How does the self-energy come out of δG⁻¹/δU, and why is its first term Fock exchange?

I am working through the derivation of Hedin's equations. The equation of motion of the one-particle Green's function G contains a two-particle function. A source potential U is added, and a few lines later there is a Dyson equation with

Σ_xc(1,2) = −i ∫d3 d4 v(1⁺,3) G(1,4) δG⁻¹(4,2)/δU(3).

Where does the inverse Green's function come from, what fixes the sign and the 1⁺, and how does Fock exchange follow? I would also like to see the formula checked on a system that can be solved by hand, such as the half-filled Hubbard dimer.

Answer

The two-particle function can be expressed through the derivative of G with respect to the source. The identity δG = −G (δG⁻¹) G then pulls a factor G out on the right, and what stands in front of that factor is the self-energy. Here are the steps.

1. Premises and conventions

Set ħ = 1. The variable x collects position and spin, and a numeral stands for a point in space, spin and time: 1 = (x₁,t₁). The sign ∫d1 means integration over position and time and summation over spin; on a lattice the position integral is a sum over sites. δ(1,2) is the delta function in all these variables, and 1⁺ = (x₁,t₁+η) with η → 0⁺.

The electrons have the Hamiltonian

H = ∫dx ψ†(x) h ψ(x) + ½ ∫dx dx′ v(x,x′) ψ†(x) ψ†(x′) ψ(x′) ψ(x).   (1)

The one-particle operator h does not depend on time. The interaction is real, symmetric, independent of spin and instantaneous, and we write v(1,2) = v(x₁,x₂) δ(t₁−t₂). The temperature is zero, and the normalized N-electron ground state |0⟩ is nondegenerate, with energy E₀. Operators carry the Heisenberg time dependence generated by H.

The source U(x,t) is continuous in time and vanishes outside a finite time interval. It couples to the density n = ψ†ψ through

H_U(t) = ∫dx U(x,t) n(x,t).

Let S(t,t′) be the time-ordered exponential of −i times the integral of H_U from t′ to t, and let S = S(∞,−∞). For a product of operators P define

⟨P⟩ = ⟨0|T[S P]|0⟩ / ⟨0|S|0⟩,

where T puts later times to the left, with a minus sign for each exchange of two fermion operators. The Green's function in the presence of the source is

G(1,2) = −i ⟨ψ(1) ψ†(2)⟩.   (2)

We assume that near U = 0 the function G is differentiable with respect to U and has an inverse as an integral kernel:

∫d3 G(1,3) G⁻¹(3,2) = ∫d3 G⁻¹(1,3) G(3,2) = δ(1,2).   (3)

Quantities of the unperturbed system follow by setting U = 0 after the derivatives have been taken.

2. The equation of motion

The anticommutation rules and the symmetry of v give

i ∂ψ(x,t)/∂t = [ψ,H] = h ψ(x,t) + ∫dx′ v(x,x′) n(x′,t) ψ(x,t).   (4)

The two creation operators in (1) contribute equal terms, which cancels the factor ½. In (4) the density stands to the left of ψ, and this order has to be kept.

For t₁ > t₂ the time-ordered product in (2) reads

S(∞,t₁) ψ(1) S(t₁,t₂) ψ†(2) S(t₂,−∞),

and for t₁ < t₂ it is the corresponding product with the two fields exchanged and a minus sign. Applying i∂/∂t₁ to G therefore produces three contributions.

(a) The jump at t₁ = t₂ is proportional to the anticommutator of ψ and ψ†, and gives δ(1,2).

(b) The two factors S next to ψ(1) obey i∂S(t,t′)/∂t = H_U(t) S(t,t′) and i∂S(t′,t)/∂t = −S(t′,t) H_U(t). Together they give the commutator [ψ(1),H_U(t₁)] = U(1) ψ(1), hence the term U(1) G(1,2).

(c) The field itself gives the two terms of (4).

Define the two-particle function

K(1,2;3) = −i ⟨n(3) ψ(1) ψ†(2)⟩.

The three contributions add up to

[i∂/∂t₁ − h(1) − U(1)] G(1,2) = δ(1,2) + ∫d3 v(1⁺,3) K(1,2;3).   (5)

This is where the 1⁺ comes from. The factor v(1⁺,3) sets t₃ = t₁ + η, so that T places n(3) to the left of ψ(1), as (4) demands.

3. The two-particle function as a derivative

The source enters (2) through S, and under the time-ordering sign

δS/δU(3) = −i n(3) S.

The density is a product of two fermion operators, so it moves under T without a change of sign. Differentiating the numerator of (2) gives −iK. Differentiating the denominator gives +i⟨n(3)⟩G. Thus

δG(1,2)/δU(3) = −i K(1,2;3) + i ⟨n(3)⟩ G(1,2),

or, after multiplication by i,

K(1,2;3) = ⟨n(3)⟩ G(1,2) + i δG(1,2)/δU(3).   (6)

Inserted into (5), the first term of (6) multiplies G by the Hartree potential

V_H(1) = ∫d3 v(1,3) ⟨n(3)⟩.

Here η can be dropped because ⟨n(3)⟩ is continuous in time. Moving this term to the left gives

[i∂/∂t₁ − h(1) − U(1) − V_H(1)] G(1,2) = δ(1,2) + F(1,2),   (7)

with

F(1,2) = i ∫d3 v(1⁺,3) δG(1,2)/δU(3).   (8)

4. The derivative of the inverse and the Dyson form

A Dyson equation requires F to be a kernel acting on G. To get this form, differentiate the relation G⁻¹G = 1 of (3). Its right side does not depend on U, so in operator notation

(δG⁻¹) G + G⁻¹ (δG) = 0.

Multiplication by G from the left gives δG = −G (δG⁻¹) G. With the arguments written out,

δG(1,2)/δU(3) = −∫d4 d5 G(1,4) [δG⁻¹(4,5)/δU(3)] G(5,2).   (9)

Insert (9) into (8). The last factor G(5,2) does not involve the points 3 and 4, so those two integrations can be done first:

F(1,2) = ∫d5 Σ_xc(1,5) G(5,2),   (10)

where, after renaming 5 as 2,

Σ_xc(1,2) = −i ∫d3 d4 v(1⁺,3) G(1,4) δG⁻¹(4,2)/δU(3).   (11)

This is the formula in the question. Its prefactor −i is the i of (6) times the minus sign of (9). Because G is invertible, (10) determines the kernel uniquely: Σ_xc = F G⁻¹.

Equation (7) now has the Dyson form

[i∂/∂t₁ − h(1) − U(1) − V_H(1)] G(1,2) − ∫d3 Σ_xc(1,3) G(3,2) = δ(1,2),

and multiplication by G⁻¹ from the right turns it into

G⁻¹(1,2) = [i∂/∂t₁ − h(1) − U(1) − V_H(1)] δ(1,2) − Σ_xc(1,2).   (12)

No expansion in v has been made. Equations (11) and (12) hold under the premises of section 1.

5. The first term is Fock exchange

The source appears in (12) explicitly, through V_H and through Σ_xc. With the time-ordered density response χ(5,3) = δ⟨n(5)⟩/δU(3), the derivative is

δG⁻¹(4,2)/δU(3) = −δ(4,2) δ(4,3) − δ(4,2) ∫d5 v(4,5) χ(5,3) − δΣ_xc(4,2)/δU(3).

Putting this into (11) gives three terms:

Σ_xc(1,2) = i v(1⁺,2) G(1,2)
  + i G(1,2) ∫d3 d5 v(1⁺,3) v(2,5) χ(5,3)
  + i ∫d3 d4 v(1⁺,3) G(1,4) δΣ_xc(4,2)/δU(3).   (13)

Keeping the explicit dependence, δG⁻¹(4,2)/δU(3) → −δ(4,2) δ(4,3), and dropping the other two terms leaves

Σ_x(1,2) = i v(1⁺,2) G(1,2).   (14)

To evaluate this at U = 0, note that v(1⁺,2) sets t₂ = t₁ + η. Time ordering then puts ψ†(2) to the left at the cost of a minus sign, so G(1,2) becomes iρ(x₁,x₂), with the one-particle density matrix

ρ(x₁,x₂) = ⟨0|ψ†(x₂) ψ(x₁)|0⟩.

Since i·i = −1,

Σ_x(1,2) = −v(x₁,x₂) ρ(x₁,x₂) δ(t₁−t₂).   (15)

For a determinant of occupied orbitals φ_k one has ρ(x₁,x₂) = ∑_k φ_k(x₁) φ_k*(x₂), and (15) is the Fock exchange operator. It is instantaneous, so its Fourier transform does not depend on frequency.

With the opposite time order, t₂ = t₁ − η, G would become −i[δ(x₁,x₂) − ρ(x₁,x₂)]. Equation (15) would then acquire an extra local term v(x₁,x₁), the interaction of an electron with itself, which is absent from (4). The 1⁺ excludes it.

Suppose in addition that G and Σ_xc can be expanded in powers of the interaction strength. By (11), Σ_xc starts at first order. The second term of (13) has two explicit factors v, and the third has one factor v and a derivative of Σ_xc. Both start at second order, so Σ_x contains the whole first order of Σ_xc.

6. The vertex function

Introduce the total potential V = U + V_H, and assume that the relation between U and V can be inverted. Define the vertex function and the screened interaction by

Γ(4,2;5) = −δG⁻¹(4,2)/δV(5),

W(1,5) = ∫d3 v(1,3) δV(5)/δU(3) = v(1,5) + ∫d3 d6 v(1,3) v(5,6) χ(6,3).

The chain rule gives

δG⁻¹(4,2)/δU(3) = −∫d5 Γ(4,2;5) δV(5)/δU(3),

so that (11) takes Hedin's form

Σ_xc(1,2) = i ∫d4 d5 G(1,4) W(1⁺,5) Γ(4,2;5).   (16)

From (12),

Γ(4,2;5) = δ(4,2) δ(4,5) + δΣ_xc(4,2)/δV(5).

Keeping the delta functions in Γ gives i G(1,2) W(1⁺,2), the GW self-energy, which equals the first two terms of (13). Replacing W by v as well returns (14).

7. The half-filled Hubbard dimer

Take two sites A and B with one orbital each, two electrons, and U = 0. The hopping J > 0 and the on-site repulsion u > 0 are assumed parameters of this model. The bonding and antibonding operators for spin σ,

b_σ = (c_Aσ + c_Bσ)/√2,   a_σ = (c_Aσ − c_Bσ)/√2,

diagonalize h, with energies −J and +J. In (1), let v equal u on the same site, whatever the spins, and zero between the sites. The equal-spin terms vanish because the square of a fermion operator is zero.

Write N_σ = b_σ†b_σ + a_σ†a_σ and X_σ = b_σ†a_σ + a_σ†b_σ. The site occupations are n_Aσ = (N_σ + X_σ)/2 and n_Bσ = (N_σ − X_σ)/2, so

H = −J ∑_σ (b_σ†b_σ − a_σ†a_σ) + (u/2)(N↑N↓ + X↑X↓).

The states b↑†b↓†|vac⟩ and a↑†a↓†|vac⟩ have the diagonal energies u/2 − 2J and u/2 + 2J and are coupled by u/2. With D = √(4J² + u²/4), the lower eigenstate is

|0⟩ = (cos θ b↑†b↓† − sin θ a↑†a↓†)|vac⟩,

E₀ = u/2 − D,   cos 2θ = 2J/D,   sin 2θ = u/(2D).

The four states with one electron in each orbital give the energies 0 (three times) and u. Since E₀ < 0, |0⟩ is the nondegenerate ground state.

Hartree and exchange terms. Each site holds one electron on average, half of each spin, and ρ is diagonal in spin. Because v is local, (15) picks out the on-site element ρ = ½:

V_H = u,   Σ_x = −u/2.   (17)

Both are multiples of the unit matrix and have the same values in the bonding basis. Exchange removes the equal-spin half of the Hartree potential.

Green's function. Reflection symmetry and spin conservation make G, F and Σ_xc diagonal in the bonding basis. Use the Fourier transform ∫dt exp(iωt) with t = t₁ − t₂. Inserting eigenstates |m⟩ of H, the transform of −i⟨P(t) Q†(0)⟩ for two fermion operators is

∑_m ⟨0|P|m⟩⟨m|Q†|0⟩/(ω − E_m + E₀ + i0) + ∑_m ⟨0|Q†|m⟩⟨m|P|0⟩/(ω + E_m − E₀ − i0).   (18)

For Q = b↑, one state contributes to each sum:

b↑†|0⟩ = −sin θ |p⟩, with |p⟩ = b↑†a↑†a↓†|vac⟩ of energy u + J,

b↑|0⟩ = cos θ |r⟩, with |r⟩ = b↓†|vac⟩ of energy −J.

Put z = ω − u/2 − J and take ω away from the poles, so that i0 can be omitted. With P = b↑,

G_b = sin²θ/(z − D) + cos²θ/(z + D) = (z − 2J)/(z² − D²).   (19)

The derivative term. By (6) and (8), F is the correlation function (18) in which c_j↑, on site j, is replaced by u(n_j↑ + n_j↓ − 1)c_j↑. The density stands on the left, and n_j↑c_j↑ = 0. The bonding combination of what remains is

P = u(N↓/2 − 1) b↑ + (u/2) X↓a↑ = −(u/2) b↑ + (u/2) X↓a↑,

where the last step uses N↓ = 1 in |0⟩, |p⟩ and |r⟩. The required matrix elements are ⟨0|X↓a↑|p⟩ = −cos θ and ⟨r|X↓a↑|0⟩ = −sin θ. Hence

F_b = −(u/2) G_b + (u/2) sin θ cos θ [1/(z − D) − 1/(z + D)]
  = −(u/2) G_b + (u²/4)/(z² − D²).

By (10), the self-energy (11) is F_b/G_b:

Σ_xc,b(ω) = −u/2 + (u²/4)/(ω − u/2 − 3J).   (20)

Changing the sign of c_B exchanges b and a and reverses J, so

Σ_xc,a(ω) = −u/2 + (u²/4)/(ω − u/2 + 3J).   (21)

The check. The self-energy can also be read from (12), which here says 1/G_b = ω + J − u − Σ_xc,b. Inverting (19) with D² = 4J² + u²/4 gives

1/G_b = z + 2J − (u²/4)/(z − 2J) = ω + J − u/2 − (u²/4)/(ω − u/2 − 3J),

and this reproduces (20).

The constant in (20) and (21) is the exchange term (17). The remainder, the correlation part Σ_c = Σ_xc − Σ_x, is the sum of the last two terms of (13). It starts at order u² and vanishes as ω → ∞.

8. Numbers

Take the assumed values J = 1 eV and u = 4 eV. Then D = 2.83 eV, E₀ = −0.828 eV, V_H = 4 eV and Σ_x = −2 eV. The poles of G are the zeros of (12), at three levels of treatment.

Hartree potential alone: the bonding and antibonding poles u ∓ J lie at 3 eV and 5 eV.

Hartree potential plus exchange: the poles u/2 ∓ J lie at 1 eV and 3 eV. Each has weight 1, and the gap stays at 2J = 2 eV.

Full self-energy (20) and (21): the main poles u/2 ∓ (D − J) lie at 0.172 eV and 3.83 eV. Each has the weight 1/(1 − dΣ_xc/dω) = cos²θ = 0.854. The remaining weight, sin²θ = 0.146, sits in a bonding satellite at u/2 + J + D = 5.83 eV and an antibonding satellite at u/2 − J − D = −1.83 eV.

At the main poles Σ_c is −0.828 eV for the bonding orbital and +0.828 eV for the antibonding orbital. In this model the term −δδ of δG⁻¹/δU thus shifts both levels by the same −2 eV, while the response of V_H and Σ_xc to the source creates the satellites and widens the gap from 2 eV to 2(D − J) = 3.66 eV.

The plot below follows the main bonding pole as a function of u at fixed J = 1 eV, for the three levels of treatment. The Hartree line u − J already has the wrong slope at u = 0, whereas the line with exchange, u/2 − J, is tangent to the exact curve there, because Σ_x contains the whole first order of Σ_xc. The exact pole bends away below this line by the correlation shift Σ_c = 2J − D, which starts at order u².

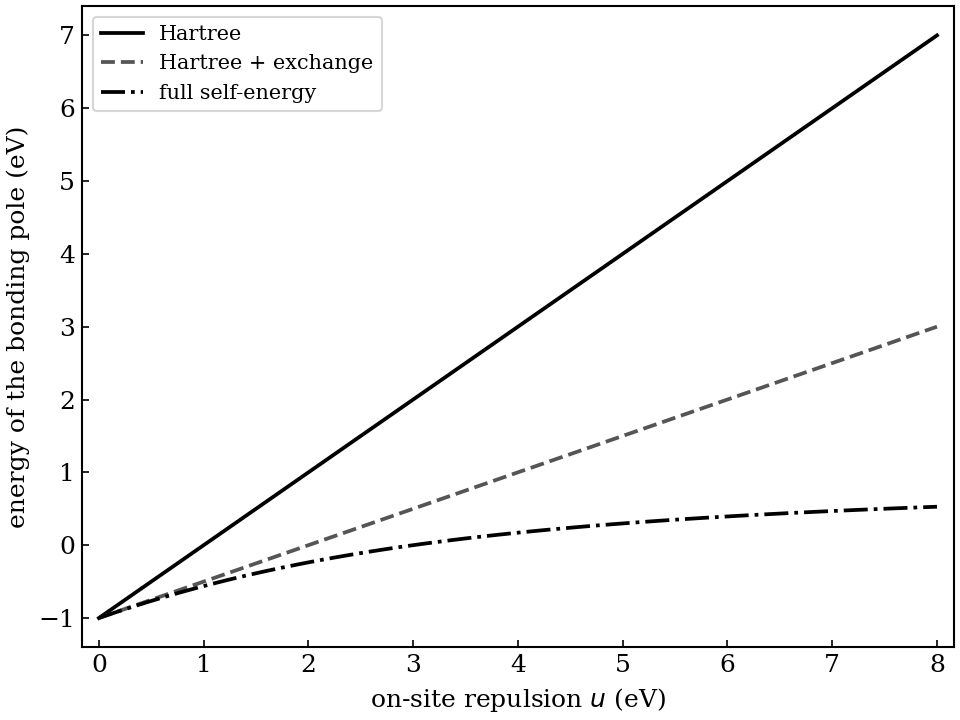

